Dear Jana,

You asked what happens to the hot zone in the copper oxide bed if we change the flow, the dilution, the support or the capacity. For each change I first reason from the speeds of two fronts, and then calculate the size.

**The model**

Hydrogen with 2 percent phosphine enters at 300 K and 100 kPa, with a superficial velocity $u$ of 50 mm/s. The bed starts at the same temperature. My premises are:

- The bed is adiabatic, and gas and solid share one local temperature.
- Heat capacities and the reaction enthalpy $\Delta H$, taken per mole of phosphine, are constant. The reaction leaves the heat capacities of the gas stream and of the bed unchanged.
- Phosphine is consumed completely in a sharp front, which uses up the whole capacity of the solid. Hydrogen is treated as inert, so any heat from its reaction with the oxide is left out.
- Storage of heat and phosphine in the gas between the grains is dropped, as is heat conduction along the bed.

Let $c_0$ be the inlet concentration of phosphine and $C_g$ the heat capacity of the gas per volume, both at inlet conditions. Per volume of bed, $C_b$ is the heat capacity and $q_b$ the amount of phosphine taken up.

The bed parameters are assumed: $C_b$ = 1 J/(cm³ K), $q_b$ = 2000 mol/m³ and $|\Delta H|$ = 200 kJ/mol, with heat released. The molar heat capacity of the gas mixture is also assumed, at 29 J/(mol K). The temperatures below are therefore the model's. The ideal gas law gives $c_0$ = 0.802 mol/m³ and $C_g$ = 1160 J/(m³ K).

**Two fronts, one plateau**

In a time $t$ the feed brings $uc_0t$ of phosphine per cross-section, which uses up a length $uc_0t/q_b$ of bed. Away from the reaction, the heat balance $C_b\,\partial T/\partial t+uC_g\,\partial T/\partial z=0$ carries every temperature step along unchanged. The reaction and thermal fronts therefore move at

$$w_r=\frac{uc_0}{q_b},\qquad w_T=\frac{uC_g}{C_b}.$$

Now balance the heat across the reaction front, with $T_-$ upstream of it and $T_+$ downstream. The gas brings in $uC_g(T_--T_+)$, the reaction adds $uc_0|\Delta H|$, and the moving front stores $C_bw_r(T_--T_+)$, all per area and time. Hence

$$C_b\,(w_T-w_r)(T_+-T_-)=uc_0|\Delta H|.$$

If $w_T>w_r$, the bed behind the reaction front is at feed temperature, so the plateau lies ahead of that front. If $w_T<w_r$, the bed ahead of it is still at its starting temperature, so the plateau lies behind. In both cases the rise is

$$\Delta T=\frac{uc_0|\Delta H|}{C_b\,|w_T-w_r|}.$$

This holds until the trailing front reaches the outlet. The numerator is the heating power per area. The denominator is the heat capacity that the growing plateau takes in per area and time. Each prediction below asks which of the two changes.

For the starting case, $w_r$ = 0.0200 mm/s and $w_T$ = 0.0581 mm/s. Their ratio is $\rho=w_T/w_r$ = 2.90, so the plateau runs ahead of the reaction front, with $\Delta T$ = 211 K.

**1. What if the flow is doubled?**

*Reasoning.* Twice the phosphine arrives per second, so the heating power doubles. Both fronts also move twice as fast, so the plateau lengthens twice as fast. The rise should stay put.

*Calculation.* Inserting the speeds gives

$$\Delta T=\frac{c_0|\Delta H|}{|C_g-C_bc_0/q_b|},$$

in which $u$ has cancelled. The rise remains 211 K, but the bed is used up in half the time.

**2. What if an equal stream of hydrogen is added to the feed?**

*Reasoning.* The phosphine supply is unchanged, and so are the heating power and $w_r$. The total flow doubles, and with it $w_T$, if the molar heat capacity of the mixture keeps its assumed value. The thermal front pulls away and the same heat fills a longer zone. Since the reaction front does not speed up, the gap between the fronts more than doubles. The rise should fall to less than half.

*Calculation.* In units of the old $w_r$, the gap grows from $\rho-1$ to $2\rho-1$:

$$\frac{\Delta T_{\rm new}}{\Delta T}=\frac{\rho-1}{2\rho-1}.$$

This factor is 0.396, and the new rise is 83.3 K. The life of the bed does not change, because $w_r$ does not.

**3. What if the support stores half as much heat again?**

Here $C_b$ rises by a factor 3/2, while $q_b$ stays fixed.

*Reasoning.* It is tempting to expect a cooler bed. But the larger $C_b$ slows the thermal front and leaves the reaction front alone. The plateau takes in heat capacity at the rate $C_b(w_T-w_r)=uC_g-C_bw_r$. The first term is fixed by the gas and the second grows, so the difference shrinks. The rise should go up.

*Calculation.* In units of the old $C_bw_r$, the difference falls from $\rho-1$ to $\rho-3/2$:

$$\frac{\Delta T_{\rm new}}{\Delta T}=\frac{\rho-1}{\rho-3/2}.$$

The factor is 1.36, and the rise becomes 286 K.

**4. What if the capacity is cut to a fifth?**

Now $q_b$ drops to 400 mol/m³ at the original $C_b$.

*Reasoning.* The heating power and $w_T$ stay the same, but the reaction front moves five times as fast. It now outruns the thermal front, so the plateau switches to the region behind it. The gap has closed and reopened on the other side, so the sign of the change depends on whether the new gap is wider than the old one.

*Calculation.* The gap was $\rho-1$ = 1.90 and is now $5-\rho$ = 2.10, in units of the old $w_r$. It is slightly wider, so the rise falls slightly, to 190 K.

The path between these two capacities matters more than its ends. The fronts coincide at $q_b=C_bc_0/C_g$, which is 690 mol/m³. There the heat balance at the front has no solution with a finite plateau, and the calculated rise grows without bound as this capacity is approached from either side. The original rise returns when the reaction front moves $2\rho-1$ times as fast as at first, at a capacity of 417 mol/m³. Every bed between that value and the original capacity has a hotter plateau than the original bed, apart from the coincidence point, where no plateau forms.

**5. What if the low-capacity bed also gets the support from change 3?**

*Reasoning.* The reaction front now leads, so the plateau takes in heat capacity at the rate $C_bw_r-uC_g$. This grows with $C_b$. The same support that heated the first bed should cool this one.

*Calculation.* In units of the original $C_bw_r$, the rate rises from $5-\rho$ to $15/2-\rho$. The rise drops from 190 K to 87.0 K.

**The results side by side**

| Bed and feed | $w_T/w_r$ | $\Delta T$ (K) | Plateau relative to reaction front |
|---|---:|---:|---|
| Starting case | 2.90 | 211 | ahead |
| Flow doubled | 2.90 | 211 | ahead |
| Equal hydrogen stream added | 5.80 | 83.3 | ahead |
| $C_b$ times 3/2 | 1.93 | 286 | ahead |
| $q_b$ divided by 5 | 0.580 | 190 | behind |
| Both bed changes | 0.387 | 87.0 | behind |

For small changes the formula gives

$$\frac{\partial\ln\Delta T}{\partial\ln C_b}=\frac{1}{\rho-1},\qquad \frac{\partial\ln\Delta T}{\partial\ln q_b}=-\frac{1}{\rho-1}.$$

Both signs reverse at $\rho=1$. So before choosing a support to limit the temperature, work out which front leads: extra heat capacity lowers the plateau if the reaction front does, and raises it as long as the thermal front still leads with the new support.

The plot below shows the calculated rise against $C_b$ for $q_b$ = 2000 mol/m³ and for a fifth of that capacity, with the feed and flow of the starting case. Over the range shown, more heat capacity makes the plateau hotter in the original bed and cooler in the low-capacity one. The points mark both beds with the original support and with the one from change 3.

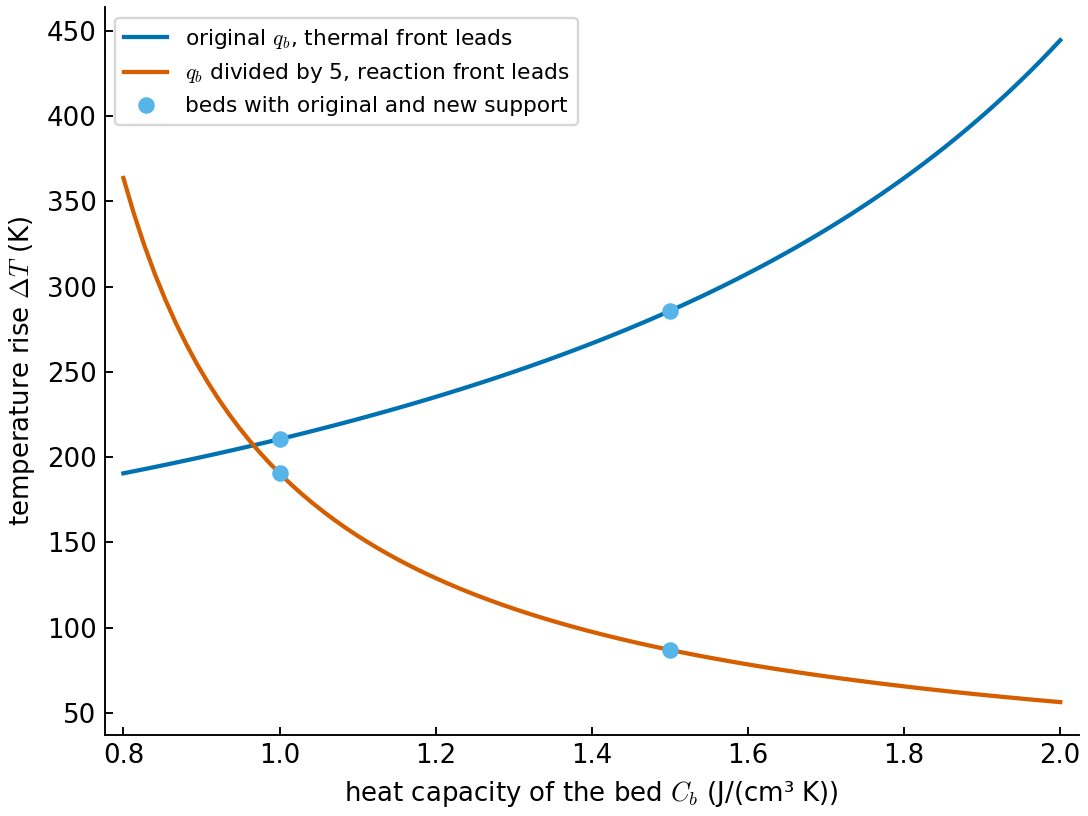

Martin